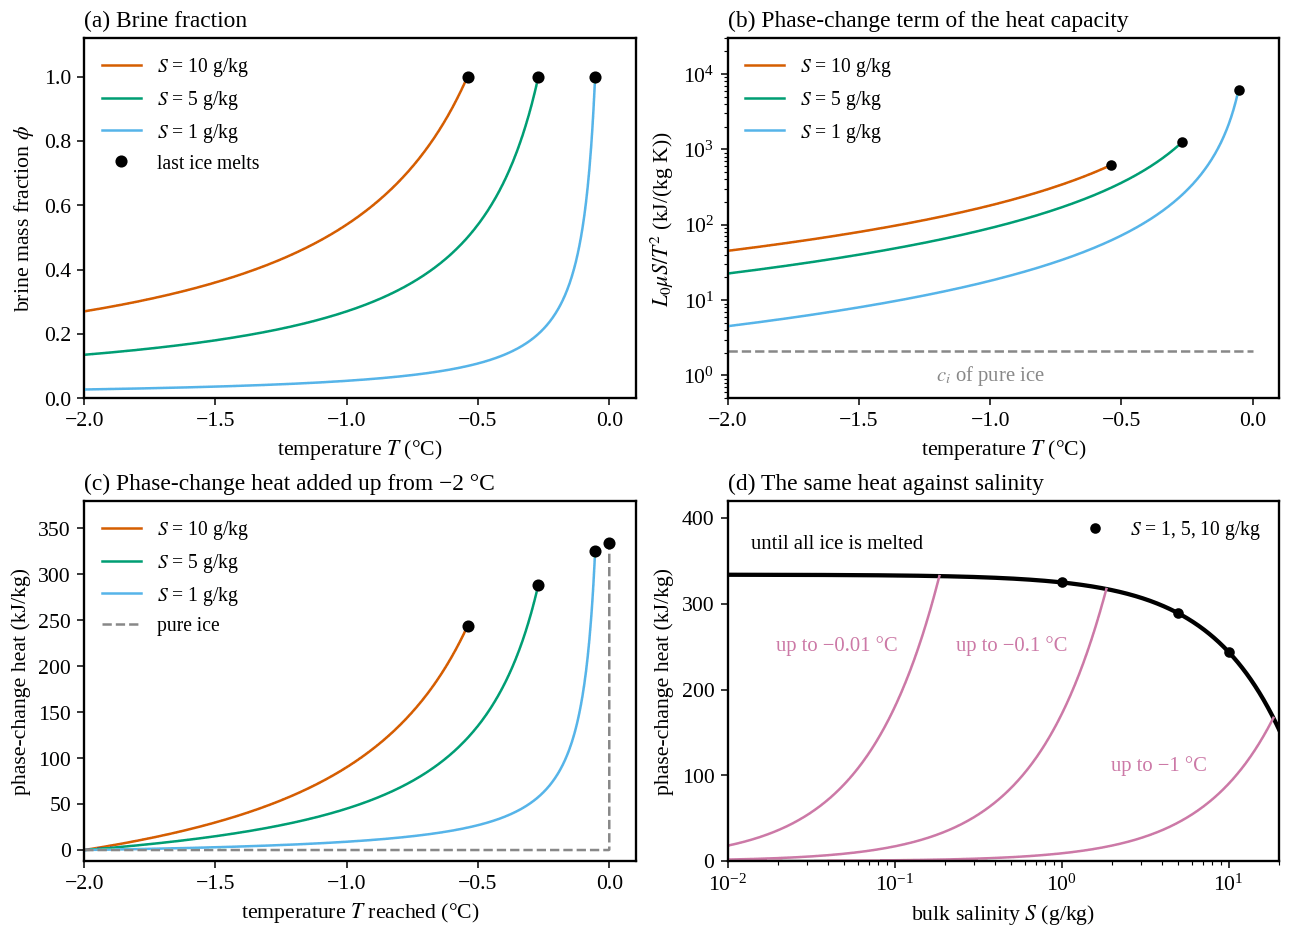

Model sea ice holds all its salt in trapped brine, in equilibrium with pure ice along a straight liquidus. Bulk salinity $S$ is fixed. Panel (a) shows where melting ends, (b) the latent heat drawn per kelvin, (c) its running total, and (d) that total for any salinity.

A sample with $S=0.1$ g/kg is warmed from −2 °C until its last ice melts. How is its phase-change heat taken up?

**A.** Mostly below −0.1 °C.  
**B.** In roughly equal large shares below and above −0.01 °C.  
**C.** Almost entirely above −0.01 °C.  
**D.** Mostly above −0.1 °C, but the total is a tenth of that for 1 g/kg.

**Answer: B.** In (d), go up the vertical at $10^{-1}$ g/kg: the −0.01 °C curve is crossed about halfway to the black line.

- **A** fails because the −0.1 °C curve is still near the floor there. It holds for the 5 and 10 g/kg samples, which finish melting below −0.1 °C.
- **C** comes true one decade further left, at the edge of (d).
- **D** applies the scaling at fixed temperature in (b) to the whole melt. Less salt lowers each curve but lets it run closer to 0 °C and end higher, so the endpoints in (c) rise towards pure ice.